# Barrier and diffusion profile of a Na⁺Cl⁻ pair from committor data

## Problem

The distance $r$ of a Na⁺Cl⁻ pair in a model solvent is assumed to follow overdamped Markovian diffusion at temperature $T$, with $\beta=1/k_BT$. A probability density $\rho(r,t)$ obeys

$$\frac{\partial\rho}{\partial t}=-\frac{\partial j}{\partial r},\qquad j=-D\,e^{-\beta F}\frac{\partial}{\partial r}\left(e^{\beta F}\rho\right).\tag{1}$$

Here $D(r)>0$ is the relative diffusion coefficient. The free energy $F(r)=W(r)-2k_BT\ln(r/\ell)$ combines the potential of mean force $W$ with the volume factor $r^2$; $\ell$ is an arbitrary length. Reflecting walls confine $r$ to a finite range, on which the equilibrium density $p=e^{-\beta F}/Z$ is normalised to one.

The contact state is $r\le a$ and the separated state is $r\ge b$, with $a$ = 0.29 nm and $b$ = 0.45 nm. The committor $q(r)$ is the probability that a trajectory started at $r$ reaches $b$ before $a$. The reactive flux $\nu$ is the mean number of passages from $a$ to $b$ per unit time at equilibrium.

Put $c=(a+b)/2$, $h=(b-a)/2$ and $x=(r-c)/h$. For $-1\le x\le1$ assume

$$\beta F=\beta F_c+sx-\tfrac12\kappa x^2,\qquad D=D_c\,e^{gx}.\tag{2}$$

The five unknowns are $\kappa$, $s$, $g$, $D_c$ and $p_c=e^{-\beta F_c}/Z$.

The following values are made for the exercise and rounded as data are. Each committor value is the fraction of $n$ = 4000 independent trajectories that reached $b$ first. All six errors are independent.

| Quantity | Value | Error |
|---|---|---|
| $q_1$ at $r_1$ = 0.33 nm | 0.108 | binomial |
| $q_2$ at $r_2$ = 0.41 nm | 0.858 | binomial |
| $q_3$ at $r_3$ = 0.37 nm | 0.472 | binomial |
| $p_a=p(a)$ | 1.52 nm⁻¹ | relative standard error 0.03 |
| $p_b=p(b)$ | 0.46 nm⁻¹ | relative standard error 0.03 |
| $\nu$ | 0.96 ns⁻¹ | relative standard error 0.04 |

1. Derive $q(r)$ and $\nu$ for general $F$ and $D$.
2. Find which parameters the committor determines.
3. Infer all five parameters without using $q_3$, and find the position and height of the barrier.
4. Propagate the errors of the data to first order.
5. Test the model against $q_3$, and decide whether $D$ can be constant.

## Solution

### 1. Committor and flux

By the Markov property, $q(r)$ equals the average of $q$ over the positions reached a short time later. The adjoint of the operator in (1) therefore annihilates $q$, which gives the backward Kolmogorov equation

$$\frac{d}{dr}\left[D\,e^{-\beta F}\frac{dq}{dr}\right]=0,\qquad q(a)=0,\quad q(b)=1.$$

The bracket is constant, so $dq/dr\propto e^{\beta F}/D$. Integration with the boundary values gives

$$q(r)=\frac{\int_a^r e^{\beta F(r')}/D(r')\,dr'}{\int_a^b e^{\beta F(r')}/D(r')\,dr'}.\tag{3}$$

The equilibrium process is reversible in time. A trajectory found at $r$ has thus come last from $a$ with the same probability, $1-q$, with which it goes next to $a$. Trajectories that came last from $a$ have the density $\rho=p(1-q)$, and by (1) they carry the current $j=Dp\,dq/dr$. This current is independent of $r$ and equals their rate of arrival at $b$:

$$\nu=Dp\,\frac{dq}{dr}=\left[Z\int_a^b\frac{e^{\beta F}}{D}\,dr\right]^{-1}.\tag{4}$$

### 2. What the committor determines

With (2), the integrand of (3) is proportional to

$$w(x)=e^{ux-\kappa x^2/2},\qquad u=s-g.$$

Define $J=\int_{-1}^1w\,dx$, and from here on write $q$ as a function of $x$. For $\kappa>0$, completing the square gives

$$q(x)=\frac{E(x)-E(-1)}{E(1)-E(-1)},\qquad E(x)=\operatorname{erf}\left[\sqrt{\frac\kappa2}\left(x-\frac u\kappa\right)\right],\tag{5}$$

$$J=\sqrt{\frac{\pi}{2\kappa}}\;e^{u^2/2\kappa}\,\left[E(1)-E(-1)\right].$$

The committor depends on $\kappa$ and $u$. Adding the same constant to $s$ and $g$ leaves it unchanged, so committor data cannot separate a tilt of $\beta F$ from a gradient of $\ln D$.

Two committor values at distinct interior points $x_1<x_2$ admit at most one pair $(\kappa,u)$. Suppose two different pairs gave the same $q_1$ and $q_2$. The difference of their normalised weights $w/J$ would integrate to zero over each of the intervals $(-1,x_1)$, $(x_1,x_2)$ and $(x_2,1)$, and would have a zero inside each. But the logarithm of the ratio of these weights is a nonzero polynomial of degree at most two, which cannot have three zeros.

### 3. Inversion

Let $m_l=J^{-1}\int_{-1}^1x^lw\,dx$. Then $\partial\ln J/\partial u=m_1$ and $\partial\ln J/\partial\kappa=-m_2/2$. Differentiating $q_i=J^{-1}\int_{-1}^{x_i}w\,dx$ gives

$$\frac{\partial q_i}{\partial\kappa}=-\frac1{2J}\int_{-1}^{x_i}(x^2-m_2)\,w\,dx,\qquad\frac{\partial q_i}{\partial u}=\frac1J\int_{-1}^{x_i}(x-m_1)\,w\,dx.\tag{6}$$

The data lie at $x_1$ = −0.50 and $x_2$ = 0.50. Newton iteration on $q(x_1)=q_1$ and $q(x_2)=q_2$ with these derivatives yields

$$\kappa=4.89,\qquad u=0.201.$$

At this solution $J$ = 1.106, $m_1$ = 0.0346 and $m_2$ = 0.173.

The equilibrium density is $p=p_c\,e^{-sx+\kappa x^2/2}$. Its end values give

$$s=\tfrac12\ln\frac{p_a}{p_b},\qquad p_c=\sqrt{p_ap_b}\;e^{-\kappa/2}.\tag{7}$$

Equation (4) becomes $\nu=p_cD_c/(hJ)$, so the diffusion profile follows from

$$g=s-u,\qquad D_c=\frac{\nu hJ}{p_c}.\tag{8}$$

The results are $s$ = 0.598, $p_c$ = 0.0724 nm⁻¹, $g$ = 0.396 and $D_c$ = 1.17 nm²/ns.

The maximum of $F$ lies at $x^\ddagger=s/\kappa$ = 0.122, inside the interval, that is at $r^\ddagger=c+hx^\ddagger$. Its height above $F(a)$, in units of $k_BT$, is

$$H=\beta\left[F(r^\ddagger)-F(a)\right]=\frac{(\kappa+s)^2}{2\kappa}=3.08.\tag{9}$$

### 4. Propagation of errors

The binomial standard errors $\sigma_i=\sqrt{q_i(1-q_i)/n}$ are $\sigma_1$ = 0.0049, $\sigma_2$ = 0.0055 and $\sigma_3$ = 0.0079.

Small changes obey $\delta q_i=(\partial q_i/\partial\kappa)\,\delta\kappa+(\partial q_i/\partial u)\,\delta u$. Inverting this system for $i=1,2$ with the derivatives (6) gives

$$\begin{pmatrix}\delta\kappa\\ \delta u\end{pmatrix}=\begin{pmatrix} −28.8 & 24.0 \\ −6.91 & −5.09 \end{pmatrix}\begin{pmatrix}\delta q_1\\ \delta q_2\end{pmatrix}.\tag{10}$$

Differentiating (7), (8), (9) and $x^\ddagger=s/\kappa$ gives

$$\delta s=\tfrac12(\delta\ln p_a-\delta\ln p_b),\qquad\delta g=\delta s-\delta u,$$

$$\delta\ln p_c=\tfrac12(\delta\ln p_a+\delta\ln p_b)-\tfrac12\delta\kappa,$$

$$\delta x^\ddagger=\frac{\delta s-x^\ddagger\delta\kappa}{\kappa},\qquad\delta H=\tfrac12\left[1-(x^\ddagger)^2\right]\delta\kappa+(1+x^\ddagger)\,\delta s,$$

$$\delta\ln D_c=\delta\ln\nu-\tfrac12(\delta\ln p_a+\delta\ln p_b)+m_1\,\delta u+\tfrac12(1-m_2)\,\delta\kappa.$$

The changes $\delta\kappa$ and $\delta u$ stem from the same two data, so (10) is substituted before variances are added. Each result $y$ then has the form $\delta y=\sum_kC_k\,\delta d_k$ in the independent data $d_k$, and its variance is $\sigma_y^2=\sum_kC_k^2\,\sigma_{d_k}^2$. The coefficients $C_k$ are:

| $y$ | $q_1$ | $q_2$ | $\ln p_a$ | $\ln p_b$ | $\ln\nu$ | $\sigma_y$ |
|---|---|---|---|---|---|---|
| $\kappa$ | −28.8 | 24.0 | 0 | 0 | 0 | 0.194 |
| $s$ | 0 | 0 | 1/2 | −1/2 | 0 | 0.0212 |
| $g$ | 6.91 | 5.09 | 1/2 | −1/2 | 0 | 0.0489 |
| $\ln p_c$ | 14.4 | −12.0 | 1/2 | 1/2 | 0 | 0.0991 |
| $\ln D_c$ | −12.1 | 9.74 | −1/2 | −1/2 | 1 | 0.0921 |
| $x^\ddagger$ | 0.718 | −0.599 | 0.102 | −0.102 | 0 | 0.00649 |
| $H$ | −14.2 | 11.8 | 0.561 | −0.561 | 0 | 0.0983 |

With one standard error, the model's parameters are

- $\kappa$ = 4.89 ± 0.19 and $s$ = 0.598 ± 0.021;
- $p_c$ = (0.072 ± 0.007) nm⁻¹;
- $g$ = 0.40 ± 0.05 and $D_c$ = (1.17 ± 0.11) nm²/ns.

The barrier lies at $r^\ddagger$ = (0.3798 ± 0.0005) nm and has the height $H$ = 3.08 ± 0.10.

The two committor values supply 76 % of the variance of $\ln D_c$, more than the flux and the densities together. Their contribution falls as $1/n$. It would equal the remainder at about 1.3 × 10⁴ trajectories per starting point.

### 5. Tests of the model

At $r_3$, equation (5) predicts $q$ = 0.466. Equations (6) and (10) give the prediction the error coefficients 1.10 for $q_1$ and 0.92 for $q_2$, hence a standard error $\sigma_{\rm pred}$ = 0.0074. The datum $q_3$ was not used in the inversion, so its error is independent of this one and

$$\frac{q_3-q(x_3)}{\sqrt{\sigma_3^2+\sigma_{\rm pred}^2}}=0.56.$$

Prediction and datum agree within one combined standard error.

A constant $D$ requires $g=0$, whereas the inferred $g$ lies 8.1 standard errors above zero. Within the model (2), the data therefore reject a constant diffusion coefficient and give $D(b)/D(a)=e^{2g}$ = 2.21 ± 0.22.

At the top of the barrier, equation (5) gives $q(x^\ddagger)$ = 0.576, compared with 0.510 for the same $F$ and constant $D$. The point with $q=1/2$ lies at $r$ = 0.373 nm, on the contact side of the maximum of $F$, where diffusion is slower.

Both tests of the model can be seen by plotting the committor (5) against $r$ at fixed $\kappa$ = 4.89, once with the inferred $u$ = 0.201 and once with $u=s$ = 0.598, which describes the same $F$ with constant $D$. The inferred curve passes through $q_1$ and $q_2$ by construction, runs close to the unused $q_3$, and crosses $q=1/2$ before the maximum of $F$. The curve for constant $D$ is shifted to larger distances and lies below all three data.

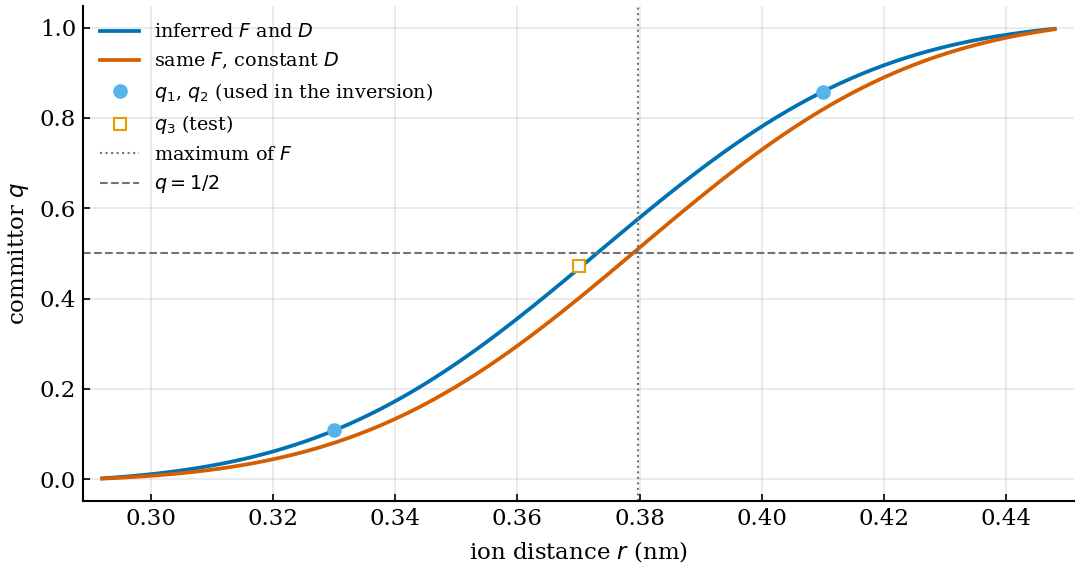

